# When does carbonated rinse water start to bubble after a valve?

Carbonated ultrapure water passes a pressure-reducing valve. No carbon dioxide is added there, yet a gas nucleus that would dissolve upstream can grow downstream. One nucleus, one dissolved gas and one variable, the radius $r$, are enough to show why. At each **Predict** prompt, stop and commit to an answer before reading on.

## 1. The model

All pressures are absolute. The premises are these:

- A spherical gas nucleus already exists. "Creating a bubble" means making such a nucleus grow.
- The nucleus holds ideal carbon dioxide at partial pressure $p_g$ and water vapour at its equilibrium pressure $p_w$.
- The water is a large reservoir with a fixed concentration $c$ of molecular carbon dioxide. Its equilibrium gas pressure is $p^*=c/H$, where $H$ is the Henry solubility.
- $p^*$ and $p_w$ do not depend on the liquid pressure $P$ or on $r$, and $P>p_w$.
- The temperature $T$ is uniform, and the nucleus stays in mechanical balance with surface tension $\gamma$.

The model water has these values:

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 298 K | given |
| Pressure before the valve | 300 kPa | given |
| Pressure after the valve | 110 kPa | given |
| Concentration $c$ | 50 mol/m³ | given |
| Solubility $H$ | 0.33 mol/(m³ kPa) | assumed |
| Vapour pressure $p_w$ | 3 kPa | assumed |
| Surface tension $\gamma$ | 0.07 N/m | assumed |

Hence $p^*=c/H$ is 152 kPa on both sides of the valve.

**Predict:** What is the gas pressure inside a nucleus of radius $r$?

Mechanical balance requires the total inside pressure to exceed $P$ by $2\gamma/r$:

$$p_g+p_w=P+\frac{2\gamma}{r},\qquad p_g=P-p_w+\frac{2\gamma}{r}.$$

A smaller nucleus therefore holds its gas at a higher pressure.

## 2. From gas transfer to growth

Let gas cross the surface at a rate proportional to the pressure difference, with a constant coefficient $k>0$:

$$\frac{dn}{dt}=4\pi r^2k\,(p^*-p_g).$$

Here $n$ is the amount of carbon dioxide in the nucleus. The ideal-gas law gives

$$n=\frac{4\pi r^3}{3RT}\left(P-p_w+\frac{2\gamma}{r}\right).$$

**Predict:** As $r$ grows, $p_g$ falls. Does a larger nucleus still contain more gas?

Differentiate at fixed $P$ and $T$:

$$\frac{dn}{dr}=\frac{4\pi r}{RT}\left[(P-p_w)r+\frac{4\gamma}{3}\right].$$

This is positive because $P>p_w$. The increase in volume outweighs the fall in pressure, so gaining gas and growing are the same event.

Divide $dn/dt$ by $dn/dr$, and define the excess pressure $S=p^*+p_w-P$:

$$\boxed{\frac{dr}{dt}=kRT\,\frac{Sr-2\gamma}{(P-p_w)r+4\gamma/3}}$$

The denominator is positive, so the numerator decides the sign. Growth occurs exactly when

$$\boxed{p^*+p_w>P+\frac{2\gamma}{r}}$$

For $S>0$ this means $r>r_c$, with

$$r_c=\frac{2\gamma}{S}.$$

For $S\le0$ the numerator is negative at every radius, and every nucleus shrinks.

## 3. Through the valve

**Predict:** On which side of the valve does a critical radius exist?

Before the valve, $S$ is −145 kPa. It is negative, so there is no critical radius and every nucleus dissolves. After the valve, $S$ is 44.5 kPa, and the critical radius is 3.14 µm. The valve changed $P$, while $c$ and $p^*$ stayed the same.

Now follow one nucleus whose radius just after the valve is given as 4 µm. Suppose that it passes the valve isothermally and too quickly to exchange carbon dioxide. Then $n$ is fixed, and so is

$$G=p_gr^3=(P-p_w)r^3+2\gamma r^2.$$

Equating $G$ on the two sides gives a radius of 2.98 µm just before the valve.

**Predict:** Which radius must be compared with the downstream $r_c$?

The downstream one, because the threshold is a balance at the downstream pressure. The choice matters here: the upstream radius lies below $r_c$, while the expanded radius lies above it. Using the upstream radius would wrongly predict dissolution.

### How far may the pressure fall?

At fixed $G$, lowering $P$ increases $r$ and so lowers $p_g=G/r^3$. Growth begins when $p_g$ has fallen to $p^*$. This fixes the threshold radius and the threshold pressure:

$$r_{\rm th}=\left(\frac{G}{p^*}\right)^{1/3},\qquad P_{\rm th}=p^*+p_w-\frac{2\gamma}{r_{\rm th}}.$$

For this nucleus, $r_{\rm th}$ is 3.91 µm and $P_{\rm th}$ is 119 kPa. The outlet pressure of 110 kPa lies below this threshold, so the nucleus grows.

## 4. The complete time course

**Predict:** What happens to a nucleus placed exactly at $r_c$?

Its rate is zero, but the balance is unstable: a slightly larger nucleus grows and a slightly smaller one shrinks. To find the time needed, write $A=P-p_w$ and $B=4\gamma/3$. For $S>0$, separation of variables gives

$$kRTS\,dt=\frac{Ar+B}{r-r_c}\,dr=\left(A+\frac{Ar_c+B}{r-r_c}\right)dr.$$

Integrating from $r_0$ to $r$, with both radii on the same side of $r_c$, gives

$$t=\frac{A(r-r_0)+(Ar_c+B)\ln\dfrac{r-r_c}{r_0-r_c}}{kRTS}.$$

Take an assumed transfer coefficient $k$ of 10⁻⁷ mol/(m² s Pa). The nucleus that starts at 4 µm doubles its radius in 106 ms.

A second nucleus has a given downstream radius of 2 µm, which is below $r_c$. Setting $r=0$ in the same formula gives its dissolution time, 20.0 ms. The two nuclei sit in the same water at the same pressure, and their radii decide their fates.

## 5. Heating instead of pressure loss

Keep the outlet pressure and $c$ fixed, and heat the water to 313 K.

**Predict:** Which terms of the threshold change if $\gamma$ is held constant?

Both terms on the left change. Let dissolving one mole of carbon dioxide release a constant heat $q$, and let evaporating one mole of water absorb a constant heat $L$. The assumed values are 20 kJ/mol and 44 kJ/mol. With $T_1$ as the initial temperature, the van 't Hoff relation for $H$ and the Clausius–Clapeyron relation for an ideal vapour of negligible liquid volume give

$$p^*(T)=p^*(T_1)\exp\left[\frac{q}{R}\left(\frac1{T_1}-\frac1T\right)\right],$$

$$p_w(T)=p_w(T_1)\exp\left[\frac{L}{R}\left(\frac1{T_1}-\frac1T\right)\right].$$

Both pressures rise with temperature because $q$ and $L$ are positive. At 313 K, $p^*$ is 223 kPa and $p_w$ is 7.03 kPa. The critical radius falls to 1.17 µm.

A nucleus whose radius is 2 µm at the higher temperature now grows, although one of that radius dissolves at 298 K. For this radius, the equality

$$p^*(T)+p_w(T)=P+\frac{2\gamma}{r}$$

is reached at 303.6 K. The left side increases with $T$ and the right side is constant, so this is the one crossing.

## 6. Comparison with the general statement

The table sets the two sides of the threshold beside the rate $dr/dt$ from the model. The value of $k$ is kept the same at both temperatures.

| Water and nucleus | $p^*+p_w$ (kPa) | $P+2\gamma/r$ (kPa) | $dr/dt$ (µm/s) |
|---|---:|---:|---:|
| Before valve, $r$ = 2.98 µm | 155 | 347 | −145 |
| After valve, $r$ = 4 µm | 155 | 145 | 18.1 |
| After valve, $r$ = 2 µm | 155 | 180 | −41.1 |
| After valve and heated, $r$ = 2 µm | 230 | 180 | 87.1 |

The rate is positive in exactly the rows where the left side is larger.

Before the valve the growth rate stays negative at every radius, while after it the curve crosses zero at $r_c$ = 3.14 µm, and heating moves the crossing down to 1.17 µm. The curves show $dr/dt$ against $r$ at 300 kPa and 110 kPa, both at 298 K, and at 110 kPa and 313 K. The concentration $c$ of 50 mol/m³, the surface tension $\gamma$ of 0.07 N/m and the transfer coefficient $k$ of 10⁻⁷ mol/(m² s Pa) are the same for all three.

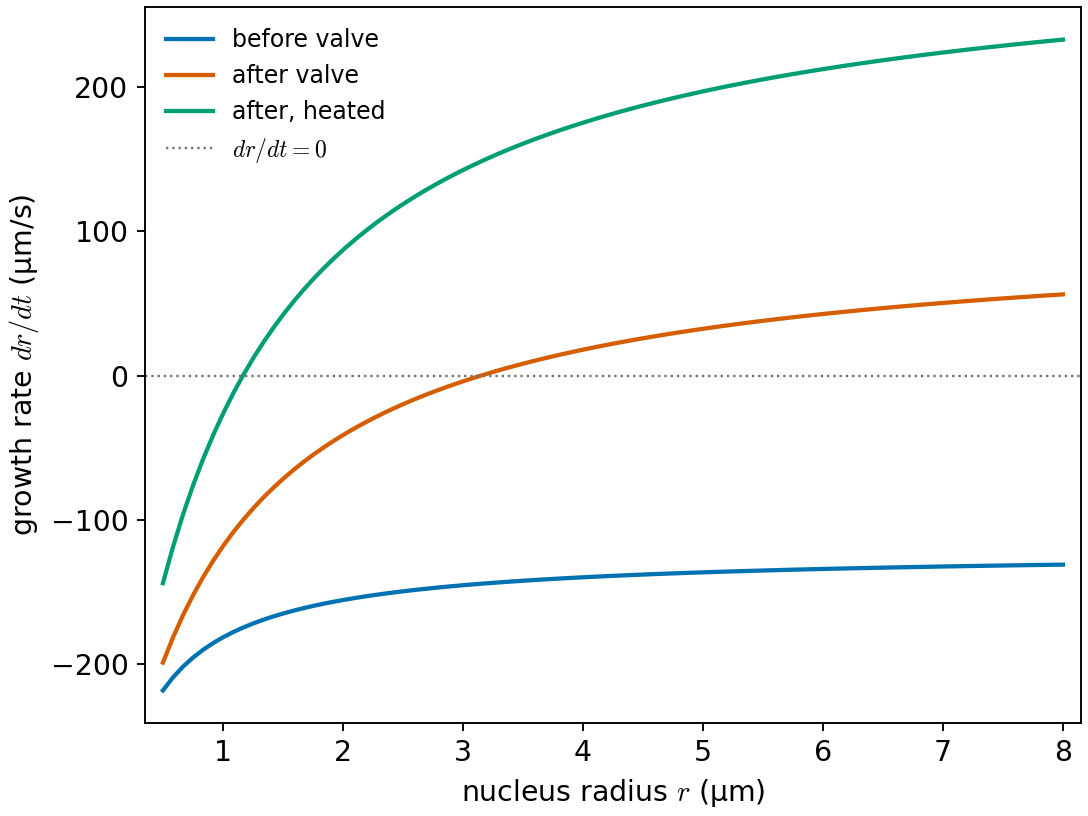

**Predict:** With several dissolved gases, may $p^*$ simply be replaced by a sum?

Let gas $i$ have equilibrium pressure $p_i^*$, pressure $p_i$ in the nucleus and transfer coefficient $k_i$. Mechanical balance now gives

$$\sum_i(p_i^*-p_i)=\sum_i p_i^*+p_w-P-\frac{2\gamma}{r}.$$

Suppose that the gas in the nucleus has the equilibrium composition, so that $p_i=s\,p_i^*$ with one common factor $s$. Every gas then enters if $s<1$ and leaves if $s>1$. The condition $s<1$ is the same as

$$\boxed{\sum_i p_i^*+p_w>P+\frac{2\gamma}{r}}$$

For this composition the sum decides growth, whatever the positive values of $k_i$. With equal $k_i$ it decides growth for every composition, because the total transfer rate is then proportional to the sum of differences. The one-gas model meets both conditions automatically.

**Predict:** Can a nucleus of another composition grow for a moment below the threshold?

Yes, if the coefficients differ. Write $\Pi=P+2\gamma/r-p_w$ for the total gas pressure in the nucleus. Fill the nucleus with gas 2 alone, so $p_1=0$ and $p_2=\Pi$. Let the water contain gas 1 alone, with $p_1^*=\Pi/2$ and $p_2^*=0$, and take $k_2=k_1/10$. The sum lies below the threshold, yet the net inflow per area is

$$k_1\frac{\Pi}{2}-\frac{k_1}{10}\Pi=\frac{2}{5}k_1\Pi>0.$$

Gas 1 enters faster than gas 2 leaves, so the nucleus initially grows. The summed threshold therefore does not hold for every mixture; either equilibrium gas composition or equal transfer coefficients is sufficient for it. In the carbon dioxide model, with $q$ and $L$ positive, pressure loss lowers the right side and heating raises the left side, and both can start growth without any gas being added to the water.